Chief-ray shift and microlens array shrink factor

A chief ray that comes from the centre of an exit pupil on the optical axis above the sensor and reaches an off-axis pixel keeps moving away from the axis as it descends through the layers above the photodiode. To land it on the photodiode centre, the microlens must be displaced toward the axis. We solve this problem for one transparent slab, turn the displacement into a pitch for the microlens array, and then extend the result to any number of layers.

1. The one-slab model

The model uses geometrical optics and has four premises.

• The centre of the objective's exit pupil lies on the optical axis, in air of index 1, at a distance z above the microlens plane.
• Each microlens is thin and sits on top of the slab. It adds no deflection to the ray through its centre, so this ray refracts as at a flat surface.
• The slab is flat, uniform, isotropic and normal to the axis, with thickness h and real refractive index n > 1.
• The photodiode centres lie in the bottom plane of the slab at distances x = jp from the axis, where p is the pixel pitch and j = 0, 1, 2, …

The chief ray of a microlens runs from the pupil centre through the lens centre. If that centre is a distance X from the axis, the chief-ray angle θ, measured in air from the surface normal, obeys

t = tan θ = X/z.   (1)

The ray stays in the plane that contains the axis and the lens centre. In a two-dimensional array the shift is therefore radial, and X and x are radii.

The example is a near-infrared depth sensor working at 940 nm, with θ = 25° at the edge of the field. We assume h = 4 µm, n = 1.6, p = 3 µm and z = 4 mm. The wavelength enters through the index, which is taken as the value at that wavelength. All numerical results belong to this assumed model.

2. The shift in closed form

Snell's law gives the angle θ₁ inside the slab through n sin θ₁ = sin θ. While descending by h, the ray moves outward by

δ = h tan θ₁ = h tan(arcsin(sin θ/n)) = h sin θ/√(n² − sin²θ).   (2)

Substituting sin θ = t/√(1 + t²) gives

δ(t) = Dt/√(1 + at²),  with D = h/n and a = 1 − 1/n².   (3)

We call D the reduced thickness. The ray lands at X + δ, so it hits the photodiode centre when

x = zt + δ(t).   (4)

The lens must thus sit closer to the axis than its photodiode by δ. The right side of (4) rises steadily from zero without bound, so each photodiode has one solution t and one lens position X = zt.

In the example D = 2.50 µm and a = 0.609. At the field edge t takes the value T = 0.4663, and the lens is 1.87 mm from the axis. The angle inside the slab is 15.3°, and the shift is 1.095 µm, or 0.365 of a pixel pitch.

3. Small angles give a uniform pitch

For at² ≪ 1, equation (3) becomes δ = Dt. Equation (4) then reads x = (z + D)t, and X = xz/(z + D). Every lens position is the same multiple of its photodiode position. The lenses therefore form a regular array with pitch

p_ML = s₀p,  s₀ = z/(z + D) = 1 − D/(z + D).   (5)

The number s₀ is the shrink factor, applied about the optical axis. If also D ≪ z, then to first order in D/z

p_ML ≈ p(1 − D/z).   (6)

The factor in (6) is smaller than s₀ by D²/[z(z + D)].

In the example s₀ = 0.999375, so the lens pitch is shorter than the pixel pitch by 1.874 nm. Using (6) in place of (5) moves the edge lens by 0.73 nm.

4. What a uniform pitch misses at large angles

Write any uniform shrink factor as s = z/(z + K), where the length K is a design choice. A lens at X = sx then serves a photodiode at x = X + Kt. Its chief ray lands at X + δ, so it misses the photodiode centre by

e(t) = δ(t) − Kt = t[D/√(1 + at²) − K].   (7)

A positive e means that the ray lands too far from the axis. The bracket decreases strictly with t and has at most one zero. Three pixels, one on the axis and two at different radii, are thus enough to show that no uniform pitch centres every chief ray.

The small-angle design (5) has K = D. Its miss is negative and grows in size out to the field edge, where e = -70.3 nm.

A second design centres the ray at the field edge. Setting e(T) = 0 gives

Kₑ = δ(T)/T = D/g,  g = √(1 + aT²),  sₑ = z/(z + Kₑ).   (8)

Its miss is positive between the axis and the edge. The peak lies where the slope dδ/dt = D/(1 + at²)^(3/2) equals Kₑ, that is, where 1 + at² = g^(2/3). Inserting this point in (7) gives

t_peak = √[(g^(2/3) − 1)/a],  e_peak = D(g^(2/3) − 1)^(3/2)/(g√a).   (9)

In the example Kₑ = 2.349 µm and sₑ = 0.999413. The peak miss is 26.2 nm, at θ = 14.8°. The table evaluates (3) and (7) across the field.

θ | shift δ (µm) | Dt (µm) | miss for K = D (nm) | miss for K = Kₑ (nm)
5° | 0.218 | 0.219 | -0.5 | 12.7
10° | 0.437 | 0.441 | -4.1 | 22.5
15° | 0.656 | 0.670 | -14.2 | 26.2
20° | 0.875 | 0.910 | -34.6 | 20.2
25° | 1.095 | 1.166 | -70.3 | 0

Matching the edge cuts the largest miss to less than half. The two lens pitches differ by 0.113 nm, and over the 622 pitches from axis to edge this difference adds up to 70.3 nm of lens position.

5. The general stack

Replace the slab by flat layers with thicknesses hᵢ and indices nᵢ > 1. Snell's law holds at each interface, so nᵢ sin θᵢ = sin θ in every layer. Each layer then contributes a displacement of the form (2), and the displacements add:

δ = Σ hᵢ tan(arcsin(sin θ/nᵢ)) = Σ Dᵢt/√(1 + aᵢt²),   (10)

where Dᵢ = hᵢ/nᵢ and aᵢ = 1 − 1/nᵢ². The order of the layers does not affect the sum.

At small angles δ = Dt again, now with D = Σ hᵢ/nᵢ. The steps of section 3 carry over and give

p_ML = p/[1 + (Σ hᵢ/nᵢ)/z] ≈ p[1 − (Σ hᵢ/nᵢ)/z].   (11)

The first form needs aᵢt² ≪ 1 in each layer, and the second also needs D ≪ z. In this limit a stack acts like one slab with the same reduced thickness.

The miss at larger angles can be bounded. The function 1/√(1 + y) is convex and lies above its tangent at y = 0, so for y ≥ 0 it lies between 1 − y/2 and 1. Applying this to each term of (10) gives

0 ≤ Dt − δ ≤ Ct³,  C = ½ Σ Dᵢaᵢ.   (12)

The small-angle pitch s₀p therefore keeps every chief ray within CT³ of its photodiode centre for t ≤ T.

6. One slab and two layers compared

To place the target plane inside the silicon, add a second layer below the slab, with an assumed thickness of 3 µm and an assumed index of 3.6. It adds 0.355 µm to the edge shift. The edge-matched design still has Kₑ = δ(T)/T, and its peak miss follows from solving Σ Dᵢ/(1 + aᵢt²)^(3/2) = Kₑ numerically.

The small-angle pitch (K = D) and the edge-matched pitch (K = Kₑ) are compared in the figure through their miss e = δ − Kt as a function of θ, for one slab and for two layers, with the field edge fixed at 25°. The small-angle miss stays close to zero near the axis and then falls ever faster, reaching -70.3 nm at the edge for one slab and -104.3 nm for two layers. The edge-matched miss vanishes on the axis and at the edge, and peaks between them at 26.2 nm and 38.7 nm, respectively.

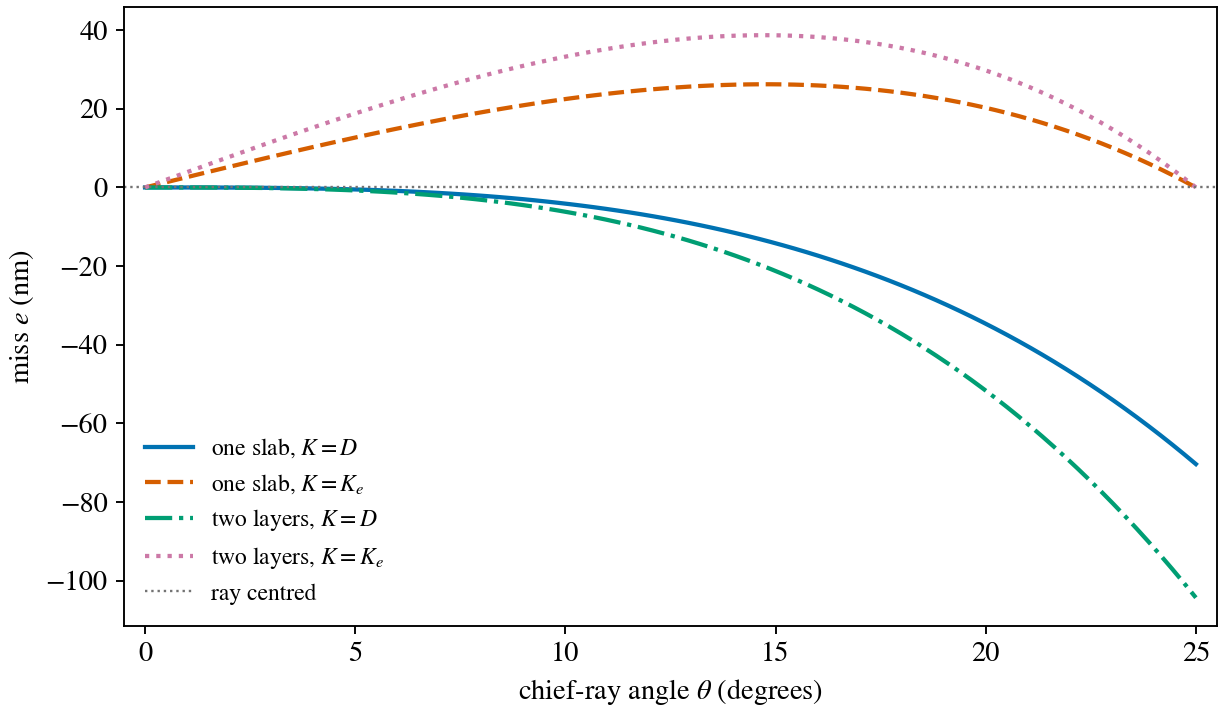

Quantity | one slab | two layers
Reduced thickness D (µm) | 2.500 | 3.333
Edge shift δ(T) (µm) | 1.095 | 1.450
Small-angle p − p_ML (nm) | 1.874 | 2.498
Size of its edge miss (nm) | 70.3 | 104.3
Bound CT³ (nm) | 77.2 | 116.2
Edge-matched p − p_ML (nm) | 1.761 | 2.330
Its peak miss (nm) | 26.2 | 38.7

In both models the small-angle pitch shifts the edge lens too far, by an amount within the bound (12), and the edge-matched pitch more than halves the largest miss. To remove the remaining miss, each lens is placed at its own position X = zt, with t found from (4) and δ taken from (10).